# Solution key: exchange controlled by a barrier gate

**Question.** A model Si/SiGe double dot holds two electrons at its symmetric point. The square barrier has width $w=$ 40 nm, and its top $V$ lies $V-E=$ 1 meV above the level $E$. The transverse mass $m=$ 0.19 $m_0$ and the lever arm $\alpha=$ 0.1 are assumed. Find $d\ln J/dV_g$, and the factor by which $J$ changes when the barrier-gate voltage $V_g$ rises by $\delta V_g=$ 0.5 mV.

**Conventions and premises.** $V$ and $E$ are electron energies, $V_g$ is a voltage, and $e>0$. Raising $V_g$ by $\delta V_g$ raises the electrostatic potential at the barrier by $\alpha\,\delta V_g$, with $E$, $w$ and $\alpha$ held fixed. Each dot has one orbital and one valley state. The tunnel coupling has the WKB form $t=t_0e^{-kw}$, with $t_0$ and the charging energy $U\gg t$ constant.

## Wrong attempt (do not award the final marks)

From $J\propto e^{-2kw}$ with $k=\sqrt{2m(V-E)}/\hbar$,

$$\frac{d\ln J}{dV}=-\frac{w}{\hbar}\sqrt{\frac{2m}{V-E}} .$$

The gate voltage is the barrier energy divided by the electron charge, so

$$dV=-e\,dV_g,\qquad \frac{d\ln J}{dV_g}=\frac{ew}{\hbar}\sqrt{\frac{2m}{V-E}} .$$

This gives 2.82 per mV. The step lowers $V-E$ to 0.500 meV and multiplies $J$ by 5.23. **Both numbers are wrong.**

## Symptom

Consider a gate that does not couple to the barrier, $\alpha=0$. Its voltage leaves $V$, $E$ and $w$ unchanged, so $J$ cannot respond. The attempted formula contains no $\alpha$ and still predicts the same nonzero slope.

## Faulty line

The fault is $dV=-e\,dV_g$, which sets $\alpha=1$. The potential at the barrier changes by $\alpha\,dV_g$, and the electron has charge $-e$. Hence

$$dV=-\alpha e\,dV_g .$$

## Mended derivation

1. The singlet with one electron in each dot couples by $\sqrt2\,t$ to each of the two doubly occupied singlets, which lie $U$ higher. Second-order perturbation theory lowers it by $2(\sqrt2\,t)^2/U$, while the triplet does not shift. Therefore
$$J=\frac{4t^2}{U}=\frac{4t_0^2}{U}\,e^{-2kw}.$$

2. Since $dk/dV=k/[2(V-E)]$,
$$\frac{d\ln J}{dV}=-\frac{kw}{V-E}=-\frac{w}{\hbar}\sqrt{\frac{2m}{V-E}} .$$
Here $2kw=$ 5.65, and the slope is −2.82 per meV.

3. The chain rule with the lever arm gives
$$\boxed{\frac{d\ln J}{dV_g}=\frac{\alpha e w}{\hbar}\sqrt{\frac{2m}{V-E}}}$$
which is 0.282 per mV. A more positive gate lowers the barrier and raises $J$.

4. For the finite step, $V-E$ falls by $\alpha e\,\delta V_g$ to 0.950 meV. With $k$ taken before the step,
$$\frac{J(V_g+\delta V_g)}{J(V_g)}=\exp\left\{2kw\left[1-\sqrt{1-\frac{\alpha e\,\delta V_g}{V-E}}\right]\right\},$$
which equals 1.15.

## Size of the error

| Quantity | Wrong | Mended |
|---|---:|---:|
| $d\ln J/dV_g$ (per mV) | 2.82 | 0.282 |
| Factor in $J$ for the step | 5.23 | 1.15 |

The slip overstates the logarithmic slope by $1/\alpha=$ 10. For the finite step it overstates the final $J$ by a factor of 4.53. These values belong to the model with the assumed mass and lever arm.

How does the factor in $J$ depend on the lever arm that the wrong attempt left out? The plot shows the mended factor against $\alpha$ for a step of $\delta V_g=$ 0.5 mV, with $w=$ 40 nm, $m=$ 0.19 $m_0$ and $V-E=$ 1 meV before the step. It starts at 1 for the uncoupled gate, is still only 1.15 at the assumed lever arm, and meets the wrong attempt's value only at $\alpha=1$.

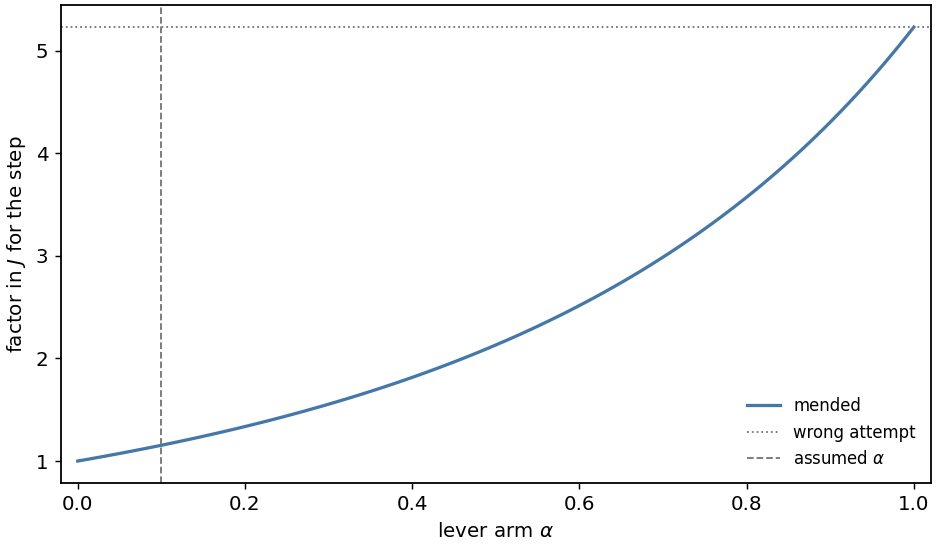

